# Surface resistance of a cold inductive plasma

## Problem

A uniform plasma fills the half-space $z>0$. An external coil maintains a tangential magnetic field of angular frequency $\omega$ at its plane surface $z=0$. The electron density is $n$, the collision frequency for momentum transfer is $\nu$, and the plasma frequency is

$$\omega_p=\sqrt{\frac{ne^2}{\varepsilon_0 m}},\qquad \omega_p\gg\omega,\quad \omega_p\gg\nu .$$

Here $e>0$ is the elementary charge and $m$ the electron mass.

- **(a)** Find the conductivity of the plasma.
- **(b)** Find the field inside the plasma.
- **(c)** Find the surface impedance and show that its real part is
$$R_s=\omega\mu_0\frac{c}{\omega_p}\left(1+\frac{\nu^2}{\omega^2}\right)^{1/4}\sin\!\left[\frac12\arctan\frac{\nu}{\omega}\right].$$
- **(d)** Show that the absorbed power per unit area is $R_s|H_0|^2/2$, and confirm it from the heating inside the plasma.
- **(e)** Find the limits for $\nu\ll\omega$ and $\nu\gg\omega$.
- **(f)** Find the leading relative error made by dropping the displacement current.
- **(g)** Evaluate the result for a model nitrogen nitridation plasma at 20 Pa driven at 4 MHz.

## Premises and conventions

1. **Geometry.** All fields depend on $z$ and time alone. The electric field points along $x$ and the magnetic field along $y$. The $z$ axis points into the plasma.
2. **Phasors.** Every oscillating quantity is the real part of a complex amplitude times $e^{-i\omega t}$, with $\omega>0$. Amplitudes are peak values, so $\partial/\partial t$ becomes $-i\omega$.
3. **Cold electrons.** The electrons have one local velocity $\mathbf v$ and no pressure. Collisions exert the friction force $-m\nu\mathbf v$ per electron, with constant $\nu>0$. Ions and neutrals are at rest.
4. **Linear response.** The magnetic force on the electrons is dropped. Part (g) gives a bound on it.
5. **No return wave.** The plasma has no far boundary and no sources inside, so the field must vanish as $z\to\infty$.

## Solution

### (a) Conductivity

The equation of motion of an electron fluid element is

$$m\left[\frac{\partial \mathbf v}{\partial t}+(\mathbf v\cdot\nabla)\mathbf v\right]=-e\mathbf E-m\nu\mathbf v .$$

The force is along $x$, so the driven velocity is along $x$ too, and it depends on $z$ alone. Therefore $(\mathbf v\cdot\nabla)\mathbf v=v_x\,\partial_x\mathbf v=0$. For the same reason $\nabla\cdot(n\mathbf v)=\partial_x(nv_x)=0$, so the density stays uniform and no space charge forms.

With the phasor convention the equation becomes

$$-i\omega m v_x=-eE-m\nu v_x ,\qquad v_x=-\frac{eE}{m(\nu-i\omega)} .$$

The current density is $J=-nev_x$. Writing $J=\sigma E$ gives

$$\boxed{\;\sigma=\frac{ne^2}{m(\nu-i\omega)}=\frac{\varepsilon_0\omega_p^2}{\nu-i\omega}\;}$$

Multiplying numerator and denominator by $\nu+i\omega$ separates off the real part:

$$\operatorname{Re}\sigma=\frac{\varepsilon_0\omega_p^2\,\nu}{\nu^2+\omega^2}>0 .$$

The positive sign means that the field does net work on the electrons, which collisions pass on as heat.

### (b) Field inside the plasma

Faraday's law is $\nabla\times\mathbf E=-\mu_0\,\partial\mathbf H/\partial t$. Its $y$ component reads

$$\frac{dE}{dz}=i\omega\mu_0H . \tag{1}$$

The Ampère–Maxwell law is $\nabla\times\mathbf H=\mathbf J+\varepsilon_0\,\partial\mathbf E/\partial t$. Its $x$ component reads

$$-\frac{dH}{dz}=(\sigma-i\omega\varepsilon_0)E . \tag{2}$$

Differentiate (1) and insert (2):

$$\frac{d^2E}{dz^2}=-i\omega\mu_0(\sigma-i\omega\varepsilon_0)E=\kappa^2E,\qquad
\kappa^2=-i\omega\mu_0\sigma-\frac{\omega^2}{c^2},$$

where $\mu_0\varepsilon_0=1/c^2$ was used. Now insert the conductivity. Since

$$\frac{-i\omega}{\nu-i\omega}=\frac{1}{1+i\nu/\omega},$$

the result is

$$\kappa^2=\frac{\omega_p^2}{c^2}\,\frac1s-\frac{\omega^2}{c^2},\qquad s=1+\frac{i\nu}{\omega}. \tag{3}$$

The last term comes from the displacement current. The ratio of its magnitude to that of the first term is

$$\frac{\omega^2|s|}{\omega_p^2}=\frac{\omega\sqrt{\omega^2+\nu^2}}{\omega_p^2}.$$

Both $\omega$ and $\sqrt{\omega^2+\nu^2}$ are small compared with $\omega_p$ by the stated premise, so this ratio is small and the term is dropped:

$$\kappa^2=\frac{\omega_p^2}{c^2\,s}. \tag{4}$$

To take the root, write $s$ in polar form:

$$s=|s|e^{i\theta},\qquad |s|=\sqrt{1+\frac{\nu^2}{\omega^2}},\qquad \theta=\arctan\frac{\nu}{\omega},\qquad 0<\theta<\frac{\pi}{2}.$$

The two roots of (4) differ in sign. The general solution is a sum of $e^{-\kappa z}$ and $e^{+\kappa z}$. Choose $\kappa$ as the root with positive real part,

$$\kappa=\frac{\omega_p}{c}\,|s|^{-1/2}e^{-i\theta/2}, \tag{5}$$

whose real part is positive because $0<\theta/2<\pi/4$. Premise 5 then removes the growing solution, and

$$E(z)=E_0e^{-\kappa z}.$$

The field amplitude falls by a factor $e$ over the depth

$$\delta=\frac{1}{\operatorname{Re}\kappa}=\frac{c}{\omega_p}\,\frac{|s|^{1/2}}{\cos(\theta/2)} . \tag{6}$$

### (c) Surface impedance and surface resistance

Equation (1) gives the magnetic field that belongs to this solution:

$$H(z)=\frac{1}{i\omega\mu_0}\frac{dE}{dz}=-\frac{\kappa}{i\omega\mu_0}E(z)=\frac{i\kappa}{\omega\mu_0}E(z).$$

Let $H_0=H(0)$. The surface impedance is defined as the ratio of the tangential fields at the surface:

$$Z_s=\frac{E_0}{H_0}=-\frac{i\omega\mu_0}{\kappa}. \tag{7}$$

Inserting (5),

$$Z_s=-i\,\omega\mu_0\frac{c}{\omega_p}\,|s|^{1/2}e^{i\theta/2}
=\omega\mu_0\frac{c}{\omega_p}\,|s|^{1/2}\left[\sin\frac\theta2-i\cos\frac\theta2\right].$$

The surface resistance is the real part, $R_s=\operatorname{Re}Z_s$. Since $|s|^{1/2}=(1+\nu^2/\omega^2)^{1/4}$,

$$\boxed{\;R_s=\omega\mu_0\frac{c}{\omega_p}\left(1+\frac{\nu^2}{\omega^2}\right)^{1/4}\sin\!\left[\frac12\arctan\frac{\nu}{\omega}\right]\;} \tag{8}$$

The imaginary part is negative. With the time factor $e^{-i\omega t}$ an inductance $L$ has the impedance $-i\omega L$, so the reactance of the plasma surface is inductive.

An equivalent form without angles follows from $\cos\theta=1/|s|$ and the half-angle identity:

$$|s|\sin^2\frac\theta2=|s|\,\frac{1-\cos\theta}{2}=\frac{|s|-1}{2}.$$

Both sides have positive roots, hence

$$R_s=\omega\mu_0\frac{c}{\omega_p}\sqrt{\frac{\sqrt{1+\nu^2/\omega^2}-1}{2}} . \tag{9}$$

This form shows two dependences directly. At fixed $\omega$ and $\omega_p$, $R_s$ rises with $\nu$. At fixed $\omega$ and $\nu$, $R_s$ is proportional to $1/\omega_p$, and so to $n^{-1/2}$.

### (d) Absorbed power

**From the surface fields.** The time average of the product of two real oscillating quantities with peak amplitudes $A$ and $B$ is $\frac12\operatorname{Re}(AB^*)$. Because $\hat{\mathbf x}\times\hat{\mathbf y}=\hat{\mathbf z}$, the mean Poynting flux into the plasma is

$$S=\tfrac12\operatorname{Re}(E_0H_0^*)=\tfrac12\operatorname{Re}(Z_s)\,|H_0|^2,$$

$$\boxed{\;S=\tfrac12R_s|H_0|^2\;} \tag{10}$$

The fields vanish at infinity, so no flux leaves there. In the periodic state the mean stored energy is constant. All of $S$ is therefore absorbed.

**From the heating inside.** The mean heating per unit volume is $\frac12\operatorname{Re}(JE^*)=\frac12\operatorname{Re}(\sigma)|E|^2$. Write $\kappa=\kappa_r+i\kappa_i$. Integration over depth gives

$$P=\frac12\operatorname{Re}(\sigma)\,|E_0|^2\int_0^\infty e^{-2\kappa_rz}\,dz=\frac{\operatorname{Re}(\sigma)\,|E_0|^2}{4\kappa_r}.$$

Two substitutions bring this into the form of (10). First, $\kappa^2=-i\omega\mu_0\sigma$ gives $\sigma=i\kappa^2/(\omega\mu_0)$, so

$$\operatorname{Re}\sigma=-\frac{\operatorname{Im}\kappa^2}{\omega\mu_0}=-\frac{2\kappa_r\kappa_i}{\omega\mu_0}.$$

Second, (7) gives $|E_0|^2=\omega^2\mu_0^2|H_0|^2/|\kappa|^2$. Together,

$$P=-\frac{\omega\mu_0\kappa_i}{2|\kappa|^2}\,|H_0|^2 .$$

On the other side, the real part of (7) is

$$R_s=\operatorname{Re}\left[-\frac{i\omega\mu_0(\kappa_r-i\kappa_i)}{|\kappa|^2}\right]=-\frac{\omega\mu_0\kappa_i}{|\kappa|^2}.$$

Hence $P=\frac12R_s|H_0|^2=S$. The result is positive because (5) has $\kappa_i<0$.

**Meaning of $R_s$.** Without the displacement current, (2) reads $J=-dH/dz$. The total plasma current per unit width along $y$ is then

$$\int_0^\infty J\,dz=H(0)-H(\infty)=H_0 .$$

The absorbed power per unit area equals that of a thin sheet with resistance $R_s$ per square which carries this same current per unit width.

### (e) Limits

Set $u=\nu/\omega$ in (9).

**Weak collisions, $\nu\ll\omega$.** The expansion $\sqrt{1+u^2}=1+u^2/2+O(u^4)$ gives

$$\sqrt{\frac{\sqrt{1+u^2}-1}{2}}\to\frac u2,\qquad
\boxed{\;R_s\to\frac{\mu_0c\,\nu}{2\omega_p}\;} \tag{11}$$

The driving frequency cancels.

**Strong collisions, $\omega\ll\nu\ll\omega_p$.** Now $\sqrt{1+u^2}-1\to u$, and

$$R_s\to\frac{\mu_0c}{\omega_p}\sqrt{\frac{\omega\nu}{2}}=\sqrt{\frac{\omega\mu_0}{2\sigma_0}},\qquad \sigma_0=\frac{\varepsilon_0\omega_p^2}{\nu}. \tag{12}$$

This is the surface resistance of a conductor with the real conductivity $\sigma_0$.

**Direction of the error.** For every $u>0$, squaring shows that

$$\sqrt{1+u^2}<1+\frac{u^2}{2},\qquad \sqrt{1+u^2}<1+u .$$

Inserted in (9), the first inequality places $R_s$ below the value of (11), and the second places it below the value of (12). Each limiting formula thus overestimates (9) when it is used at finite $u$.

### (f) Error from the displacement current

Keep the last term of (3) and define $\epsilon=\omega^2/\omega_p^2$. Then

$$\kappa^2=\frac{\omega_p^2}{c^2s}(1-\epsilon s).$$

Equation (7) followed from Faraday's law alone, so it still holds with this $\kappa$:

$$Z_s=-i\omega\mu_0\frac{c}{\omega_p}\,s^{1/2}(1-\epsilon s)^{-1/2}.$$

For $|\epsilon s|<1$ the binomial series gives

$$Z_s=-i\omega\mu_0\frac{c}{\omega_p}\left[s^{1/2}+\frac\epsilon2s^{3/2}+O(\epsilon^2)\right].$$

The real part of $-iw$ is $\operatorname{Im}w$. The first-order change relative to (8) is therefore

$$\frac{\Delta R_s}{R_s}=\frac\epsilon2\,\frac{|s|^{3/2}\sin(3\theta/2)}{|s|^{1/2}\sin(\theta/2)}
=\frac\epsilon2\,|s|\,(1+2\cos\theta),$$

where $\sin3x=\sin x\,(1+2\cos2x)$ was used with $x=\theta/2$. Since $|s|\cos\theta=1$,

$$\boxed{\;\frac{\Delta R_s}{R_s}=\frac{\omega^2}{2\omega_p^2}\left(2+\sqrt{1+\frac{\nu^2}{\omega^2}}\right)\;} \tag{13}$$

Both contributions, of order $\omega^2/\omega_p^2$ and $\omega\nu/\omega_p^2$, are small under the premise $\omega_p\gg\omega,\nu$. The retained surface resistance is thus correct to leading order even when $\nu\ll\omega$ and $R_s$ itself is a small part of $|Z_s|$.

### (g) Model nitrogen nitridation plasma

**Data.** The pressure is $p=$ 20 Pa and the driving frequency is $f=$ 4 MHz. The remaining inputs are assumed parameters of the model:

- gas temperature $T_g=$ 500 K,
- rate coefficient for momentum transfer $K_m=$ 10⁻¹³ m³/s,
- electron density $n=$ 2 × 10¹⁷ m⁻³,
- peak magnetic field at the surface $|H_0|=$ 100 A/m.

**Frequencies.** The gas is taken as ideal, with density $n_g=p/(k_BT_g)$. The collision frequency is $\nu=K_mn_g$, and $\omega=2\pi f$.

| Quantity | Value |
|---|---|
| $n_g$ | 2.90 × 10²¹ m⁻³ |
| $\omega$ | 2.51 × 10⁷ s⁻¹ |
| $\nu$ | 2.90 × 10⁸ s⁻¹ |
| $\omega_p$ | 2.52 × 10¹⁰ s⁻¹ |
| $\nu/\omega$ | 11.5 |
| $\omega_p/\nu$ | 87.1 |
| $c/\omega_p$ | 1.19 cm |

The ordering is $\omega<\nu<\omega_p$. The premise on $\omega_p$ is met, and (13) gives a relative error of 6.73 × 10⁻⁶ from the displacement current.

**Surface resistance.** The phase angle is $\theta=$ 1.48 rad. Equation (8) yields

$R_s=$ **0.863 Ω**.

The weak-collision formula (11) would give 2.16 Ω, more than twice this value, because $\nu$ exceeds $\omega$ here. The strong-collision formula (12) gives 0.901 Ω. Both lie above the result of (8), as part (e) requires.

Pressure $p$ is varied in the plot of $R_s$ and its two limiting formulas, with $f=$ 4 MHz, $T_g=$ 500 K, $K_m=$ 10⁻¹³ m³/s and $n=$ 2 × 10¹⁷ m⁻³ held fixed. The full result follows (11) at low pressure and approaches (12) at high pressure, staying below both. The change of regime lies around $\nu=\omega$, which is reached at 1.73 Pa.

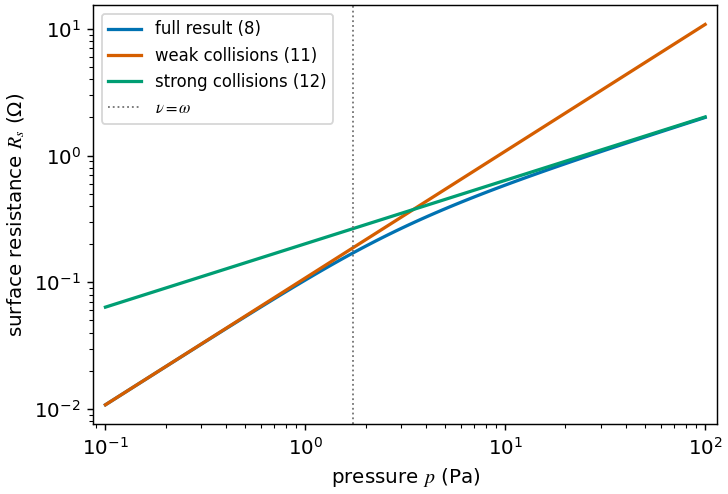

**Absorbed flux.** Equation (10) yields

$S=\frac12R_s|H_0|^2=$ **0.431 W/cm²**.

**Depth of heating.** Equation (6) gives $\delta=$ 5.48 cm. The fields $E$ and $H$ both vary as $e^{-\kappa z}$, so the power flux varies as $e^{-2z/\delta}$. It has fallen to one hundredth of its surface value at $z=\frac12\delta\ln(10^2)=$ 12.6 cm. The half-space model assigns the remaining hundredth to the plasma beyond this depth.

**Magnetic force.** The amplitude of the electric force is $eE=m\sqrt{\omega^2+\nu^2}\,|v_x|$ in magnitude, by part (a). The magnetic force does not exceed $e|v_x|\mu_0|H_0|$, since $|H|\le|H_0|$ in the plasma. Their ratio is at most

$$\frac{e\mu_0|H_0|}{m\sqrt{\omega^2+\nu^2}},$$

which is 0.0760 for these inputs. This is below one tenth, in line with premise 4.

**Answer.** For the assumed parameters, the model plasma has a surface resistance of 0.863 Ω and absorbs 0.431 W/cm².